\section*{Water on Ge(100)-$2\times1$: what broken dimer bonds do to the saturation coverage}

A hydride that splits on a surface uses up dangling bonds, and counting them gives a ceiling on its coverage. The count assumes that the bonds between lattice atoms stay as they are. This tutorial locates that assumption in the derivation, drops it, and computes the resulting shift for water that splits into OH and H on Ge(100)-$2\times1$.

\subsection*{The balance and its premises}

Let $N_s$ be the number of top-layer atoms and $N$ the number of adsorbed molecules. The coverage is $\theta=N/N_s$, in molecules per top-layer atom. Three premises fix the count:
\begin{itemize}
\item Each top-layer atom of the clean surface has one dangling bond. On the dimerised surface, the $\sigma$ bond of a dimer counts as a lattice bond. The weaker coupling between its two dangling bonds does not.
\item Each molecule breaks $m$ of its X--H bonds. All open valences made this way end in single bonds to surface atoms, and no fragment leaves the surface.
\item No lattice bond is broken or formed.
\end{itemize}

Breaking one X--H bond opens one valence on H and one on the fragment that holds X. A molecule therefore brings $2m$ open valences and caps $2m$ dangling bonds.

Now suspend the third premise. Let $B$ be the number of lattice bonds broken minus the number newly formed. Each broken bond releases two surface valences, so the number of dangling bonds left is
\begin{equation}
D=N_s+2B-2mN .
\label{balance}
\end{equation}
Since $D$ cannot be negative,
\begin{equation}
\theta\le\frac{1}{2m}+\frac{b}{m},\qquad b=\frac{B}{N_s}.
\label{ceiling}
\end{equation}
The assumption enters through the term $2B$. Setting $b=0$ gives the familiar ceiling $1/(2m)$, which is $1/2$ for water with $m=1$.

\subsection*{From broken bonds to cleaved dimers}

Let a fraction $x$ of the dimers lose their $\sigma$ bond, with all other lattice bonds intact. There are $N_s/2$ dimers, so $b=x/2$. For $m=1$ the ceiling becomes
\begin{equation}
\theta_{\max}=\frac{1+x}{2}.
\label{dimerceiling}
\end{equation}
The relative shift of the ceiling equals $x$.

A valence count on the Ge atoms confirms this. Each top-layer atom has four valences. Two go to back bonds, and on average $1-x$ goes to the dimer bond. That leaves $1+x$ for caps. Each water molecule supplies two caps, H and OH, which again gives $(1+x)/2$ molecules per atom.

\subsection*{How many dimers are cleaved?}

The balance does not fix $x$. A small equilibrium model does. Treat the dimers as independent, the vapour as an ideal gas, and allow three states per dimer:
\begin{enumerate}
\item no water, $\sigma$ bond intact;
\item one water, $\sigma$ bond intact, one H and one OH as caps;
\item two waters, $\sigma$ bond cleaved, two H and two OH as caps.
\end{enumerate}

Let $q$ be the statistical weight of state 2 relative to state 1, and $y$ the weight of state 3 relative to state 2. The three weights are then $1$, $q$ and $qy$, and the mean number of molecules per dimer is
\begin{equation}
\bar n=\frac{q+2qy}{1+q+qy}.
\label{mean}
\end{equation}

Saturation of the dangling bonds means that state 1 has vanished. This is the limit $q\to\infty$ at fixed $y$:
\begin{equation}
\bar n\to 1+\frac{y}{1+y},\qquad x=\frac{y}{1+y}.
\label{fraction}
\end{equation}

The second molecule comes from vapour at pressure $p$. Let $w$ be the standard Gibbs free energy released per molecule when state 2 takes up water and becomes state 3, with the vapour at the standard pressure $p^\circ$. A positive $w$ favours cleavage. The number of ways to arrange the caps is included in $w$. Then
\begin{equation}
y=\frac{p}{p^\circ}\,\exp\!\left(\frac{w}{k_{\mathrm B}T}\right).
\label{weight}
\end{equation}

With two atoms per dimer, $\theta_{\max}=\bar n/2$. Expanding in small $y$ gives
\begin{equation}
\theta_{\max}=\frac12+\frac{y}{2}+O(y^2).
\label{first}
\end{equation}
The first correction is $y/2$ molecules per surface atom. It is proportional to the water pressure at fixed temperature. Using $y$ in place of $x$ overstates the shift by the relative amount
\begin{equation}
\frac{y-x}{x}=y,
\end{equation}
so the correction also states its own error.

\subsection*{Size of the correction}

Take $T=$ 300 K, a water pressure of 100 Pa and $p^\circ=$ 100000 Pa. The free energy $w$ is an assumed model parameter, and three assumed values show how strongly the answer depends on it.

\begin{center}
\begin{tabular}{cccc}
\hline
assumed $w$ (eV) & first-order shift $y$ (\%) & full shift $x$ (\%) & $\theta_{\max}$ \\
\hline
0.02 & 0.217 & 0.216 & 0.5011 \\
0.05 & 0.692 & 0.687 & 0.5034 \\
0.10 & 4.79 & 4.57 & 0.5228 \\
\hline
\end{tabular}
\end{center}

The shifts are relative to the uncorrected ceiling of $1/2$. With the middle value of $w$, the first correction adds 0.00346 molecules per surface atom. These numbers belong to the model, since they rest on the assumed $w$.

The calculation can also be run backwards. For a tolerated relative shift $x_t$, equations (\ref{fraction}) and (\ref{weight}) give the limiting free energy
\begin{equation}
w_t=k_{\mathrm B}T\,\ln\!\left(\frac{p^\circ}{p}\,\frac{x_t}{1-x_t}\right).
\label{threshold}
\end{equation}
For a tolerance of 1\,\% under the same conditions, $w_t=$ 0.0598 eV. Below this value the model keeps the shift within the tolerance. The first two rows of the table meet this condition, and the third does not.

Equation (\ref{threshold}) gives the value of $w$ at which the full shift $x$ reaches the tolerance $x_t$; the figure shows this crossing, with $x$ and the first-order shift $y$ plotted against $w$ at $T=$ 300 K, $p=$ 100 Pa and $p^\circ=$ 100000 Pa. The two curves nearly coincide up to $w_t$. At larger $w$ they separate: $y$ keeps growing exponentially, while $x$ levels off as nearly all dimers are cleaved.

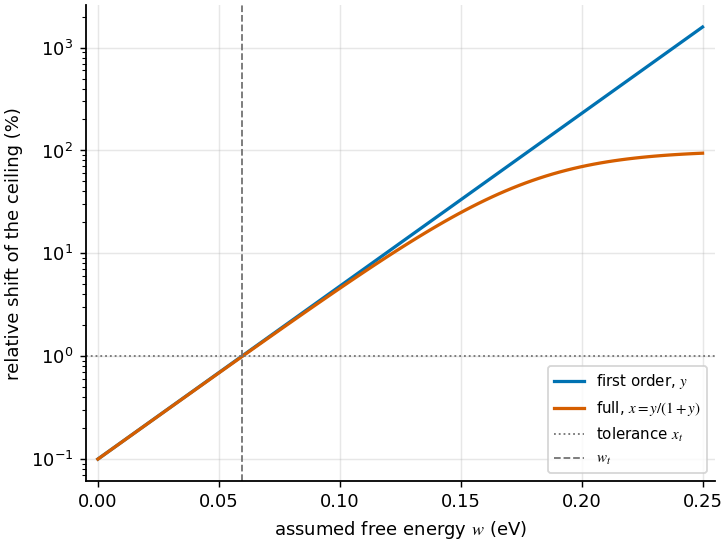

\subsection*{Not every broken lattice bond raises the ceiling}

Suppose that a fraction $f$ of the adsorbed molecules also breaks its second O--H bond, and that the oxygen inserts into a Ge--Ge bond to form Ge--O--Ge. The released H caps a surface valence. The mean number of broken O--H bonds per molecule is now $m=1+f$, and the number of broken lattice bonds is $B=fN$. Equation (\ref{balance}) becomes
\begin{equation}
D=N_s+2fN-2(1+f)N=N_s-2N .
\end{equation}
The ceiling is $1/2$ for every $f$. The two valences released by the lattice bond take up the two valences opened by the second O--H bond.

Dimer cleavage by a molecule that stays as OH and H is different. That molecule opens two valences, the cleaved bond supplies two, and no existing dangling bond is used. This is why the second molecule on a dimer adds to the coverage even when every dangling bond is already capped.

The distinction matters when $1/(2m)$ is applied to an oxidised surface. With $f=1$, setting $m=2$ and ignoring the broken lattice bonds would give a ceiling of $1/4$, half the correct value.

\subsection*{Reading a coverage}

For $m=1$ and dimer cleavage as the sole change in the lattice bonds, dividing equation (\ref{balance}) by $N_s$ gives
\begin{equation}
x=2\theta-1+\frac{D}{N_s}\ge 2\theta-1 .
\label{reading}
\end{equation}
A coverage above $1/2$ therefore sets a lower bound on the fraction of cleaved dimers, without any value for $w$. For example, a made-up reading of $\theta=$ 0.52 implies that at least 4.0\,\% of the dimers are cleaved. Dangling bonds that remain uncapped raise the inferred fraction further. A coverage at or below $1/2$ does not prove that the dimers are intact, because uncapped dangling bonds can offset the valences that cleavage releases.